At "the diamagnetic term": conventions.

A spinless, nonrelativistic electron is bound to a fixed proton in a uniform field B along z, and its motion is treated classically. In atomic units, with 2.35 × 10⁵ T as the unit of field,

H = p²/2 − 1/r + Bm/2 + λρ²,   λ = B²/8,   ρ² = x² + y².

The canonical angular momentum m = L_z is conserved, so the constant Bm/2 is left out of the energy E. A Kepler ellipse of principal action n has energy −1/(2n²), semi-major axis n² and angular momentum L = n√(1 − A²). Its eccentricity vector A points to the perihelion. Semiclassically, n is the principal quantum number.

At "averaged over a Kepler ellipse": the first-order result.

In terms of the eccentric anomaly η, the coordinates along the major and minor axes are ξ₁ = n²(cos η − A) and ξ₂ = n²√(1 − A²) sin η, and the time weight is (1 − A cos η) dη/(2π). Hence ⟨ξ₁²⟩ = n⁴(1 + 4A²)/2, ⟨ξ₂²⟩ = n⁴(1 − A²)/2 and ⟨ξ₁ξ₂⟩ = 0. The z axis has direction cosine A_z/A with the major axis and m/L with the normal to the orbit. Projection gives

λ⟨ρ²⟩ = U(1 + m²/n² + Λ),   U = B²n⁴/16,   Λ = 4A² − 5A_z².   (1)

The averaged motion conserves n, m and this energy, and therefore the Solov'ev–Herrick invariant Λ, which lies between −1 and 4. Orbits with Λ > 0 are rotators. For Λ < 0, A is confined to one of two cones around +z and −z; these mirror-image vibrators have equal energies and form the doublets. Since A is perpendicular to L, A_z² ≤ A²(1 − m²/L²) ≤ A²(1 − m²/n²), so vibrators require |m| < n/√5.

At "ellipse": where the assumption enters.

The coordinates and the time weight used in (1) belong to the field-free motion: the ellipse is assumed frozen during a revolution. The diamagnetic force deforms it within each revolution, and the deformation feeds back into the energy. The ratio of U to the binding energy 1/(2n²) is

g = λn⁶ = B²n⁶/8,

and (1) is the first order in g. The second order is derived below for m = 0, where Λ covers its whole range and both classes of orbit occur.

At "frozen": what the average discards.

For m = 0 the motion reduces to the (ρ, z) plane, with ρ taking either sign. Put ρ = uv, z = (u² − v²)/2 and ω² = −2E, and introduce a time τ by dt = (u² + v²) dτ. The condition H = E becomes

h = (p_u² + p_v²)/2 + ω²(u² + v²)/2 + λu²v²(u² + v²) = 2.

These are two coupled oscillators. Give them the actions n + k and n − k:

u = √(2(n + k)/ω) cos((θ + χ)/2),
v = √(2(n − k)/ω) cos((θ − χ)/2).

The Poisson brackets are {θ, n} = {χ, k} = 1; θ is the fast angle and χ the slow one. With c = cos χ, s = sin χ and P = 1 − k²/n²,

h = 2ωn + εw,   ε = λ/ω³,
w = 2n²P(c + cos θ)²(n + nc cos θ − ks sin θ).

At zero field ω = 1/n, and the centre of the ellipse, which lies at −n²A, has ρ = n²c√P and z = nk. Thus A_z = −k/n and A² − A_z² = Pc², so that

F ≡ 1 + Λ = P(1 + 4c²).

Multiplying out gives w = n³F + w₁, where w₁ = Σ (C_j cos jθ + D_j sin jθ) has three harmonics:

C₁ = n³Pc(11/2 + 2c²),   D₁ = −n²kPs(1/2 + 2c²),
C₂ = n³P(1 + 2c²),   D₂ = −2n²kPsc,
C₃ = n³Pc/2,   D₃ = −n²kPs/2.

Freezing the ellipse amounts to discarding w₁ and solving h = 2 for the energy to first order in λ.

At "first order": restoring the harmonics.

Apply the canonical transformation h → h + ε{h, W} + (ε²/2){{h, W}, W} + … with

W = Σ (C_j sin jθ − D_j cos jθ)/(2ωj).

Because {2ωn, W} = −w₁, the harmonics cancel at order ε. At order ε² there remains {n³F, W} + {w₁, W}/2. A further transformation removes its oscillating part and leaves its mean over θ, to which the first bracket contributes nothing. The mean is −n⁵G/(2ω), with

n⁵G = Σ [(1/4) ∂(C_j² + D_j²)/∂n + {C_j, D_j}/(2j)],

the derivative being taken at fixed k and χ. Divided by n⁵, the derivative terms and the bracket terms sum respectively to

P(24c⁴ + 40c² + 3/2) + P²(6c⁶ + 15c⁴ + 47c²/4),
P(−24c⁴ + 4c² − 11/6) + P²(−6c⁶ + 21c⁴ + 43c²/12 + 13/4).

Together they give

G = P(44c² − 1/3) + P²(36c⁴ + 46c²/3 + 13/4).

From here on n, k and χ are the transformed variables, and they define A_z and Λ by the same formulas as before. With σ = ωn, the condition h = 2 reads

1 = σ + gF/(2σ³) − g²G/(4σ⁷),

whose solution through second order is σ = 1 − gF/2 + g²(G − 3F²)/4. Inserting it in E = −σ²/(2n²) yields

E = −1/(2n²) + U(1 + Λ − gQ/4),   Q = 2G − 5F².   (2)

The substitutions Pc² = (F − P)/4 and P = 1 − A_z² turn Q into

Q = (5 + 118Λ − 3Λ² + 104A_z² + 8ΛA_z² + 20A_z⁴)/6.   (3)

The correction is −B⁴n¹⁰Q/512.

At "Λ is conserved": what survives.

Since Q depends on A_z as well as Λ, the averaged motion now conserves Λ − gQ/4 in place of Λ. Q is even in A_z, so the two vibrators of a doublet keep equal energies. The separatrix passes through the saddle A = 0, at k = 0 and χ = π/2. This point stays stationary because Q depends on k and χ through k² and c². There Q = 5/6, so the boundary between rotators and vibrators moves to Λ − gQ/4 = −5g/24.

At "the energy of a state": one more average.

A semiclassical state is fixed by n and by the area its slow orbit encloses in the (χ, k) plane. Away from the separatrix, where the slow period diverges, a small added term shifts the energy at fixed area by its time average over the unperturbed slow orbit. The second-order shift of such a state is therefore

ΔE₂ = −gU Q_av/4,

with Q_av the average of (3) at constant Λ. The rate of change of k is proportional to ∂F/∂χ, and (∂F/∂χ)² = 4(Λ + A_z²)(4 − Λ − 5A_z²). The time weight is thus proportional to

dA_z/√[(Λ + A_z²)(4 − Λ − 5A_z²)],

taken where both factors are positive. At Λ = −1 the orbit lies along the field, A_z² = 1 and Q_av = 0. As Λ → 0 the weight concentrates at the saddle and Q_av → 5/6; with this value ΔE₂ is, by (2), the shift of the separatrix energy. At Λ = 4 the orbit is a line perpendicular to the field, A_z = 0 and Q_av = 143/2.

At "n = 30, B = 1 T": the size.

Here g = 0.00165 and U = 24.9 μeV. The first-order shift is ΔE₁ = U(1 + Λ). Each row below is labelled by the first-order value of Λ. The row Λ = 0 refers to the separatrix energy, the others to orbits of fixed area.

Λ | Q_av | ΔE₁ (μeV) | ΔE₂ (μeV) | ΔE₂/ΔE₁ (%)
−1/2 | 3.93 | 12.5 | −0.0404 | −0.324
0 | 0.833 | 24.9 | −0.00857 | −0.0344
1 | 25.7 | 49.9 | −0.264 | −0.530
2 | 42.3 | 74.8 | −0.435 | −0.581
3 | 57.5 | 99.7 | −0.591 | −0.593
4 | 71.5 | 125 | −0.735 | −0.590

Every listed correction is negative and less than one percent of the first-order shift. The separatrix value of the invariant moves from 0 to −3.44 × 10⁻⁴.

The last row can be checked without expanding in g. For that orbit

n = (1/π) ∫ √(2E + 2/ρ − 2λρ²) dρ,

integrated from ρ = 0 to the turning point. Solving numerically for E and subtracting −1/(2n²) + 5U leaves −0.722 μeV, which differs from ΔE₂ by 1.7 %.

Near this upper edge F ≈ 5 − 5k²/n² − 4χ², so the slow motion is harmonic, and Bohr–Sommerfeld quantisation spaces the levels by 4√5 U/n = 7.43 μeV. Releasing the frozen ellipse thus lowers the upper edge of the m = 0 manifold by 0.735 μeV, which is 0.59 % of the manifold's width 5U and about a tenth of the level spacing there.

The distance from the separatrix, measured by f = Λ/4 for rotators and f = −Λ for vibrators, runs along the logarithmic axis of the plot, which shows ΔE₂ at n = 30 and B = 1 T. The rotator shift grows in size to 0.735 μeV at the upper edge, while the vibrator shift stays small and vanishes for the orbit along the field. As f → 0 both tend to the separatrix value −0.00857 μeV, but the time weight concentrates at the saddle only logarithmically, so they are still several times that value at the left end of the plot.

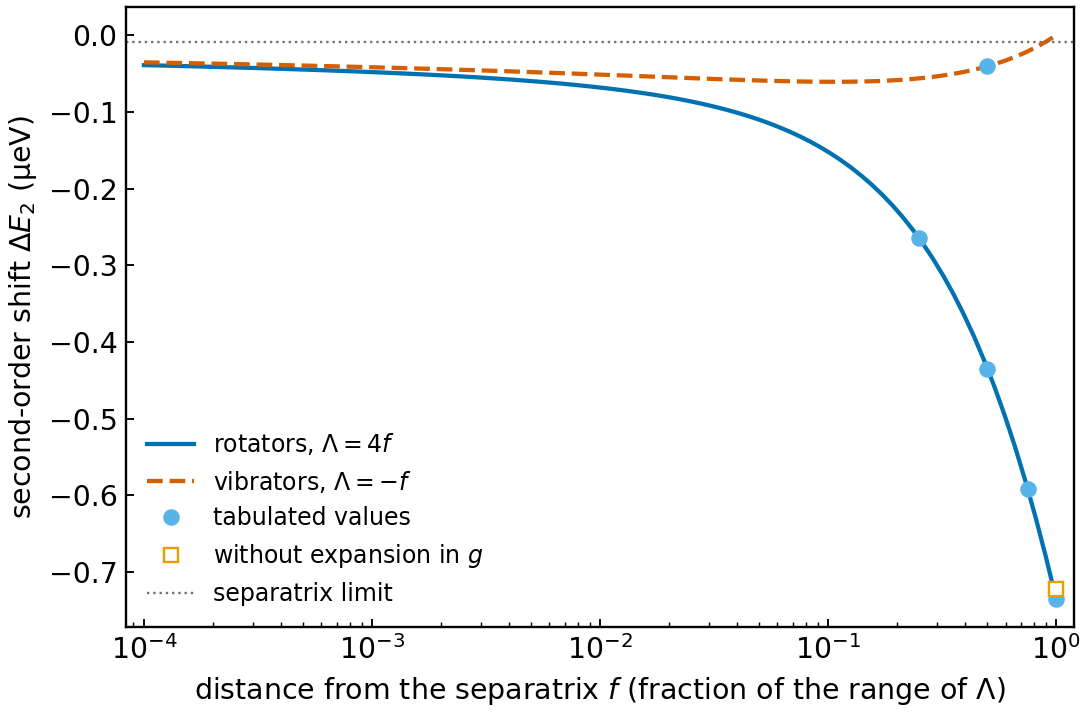

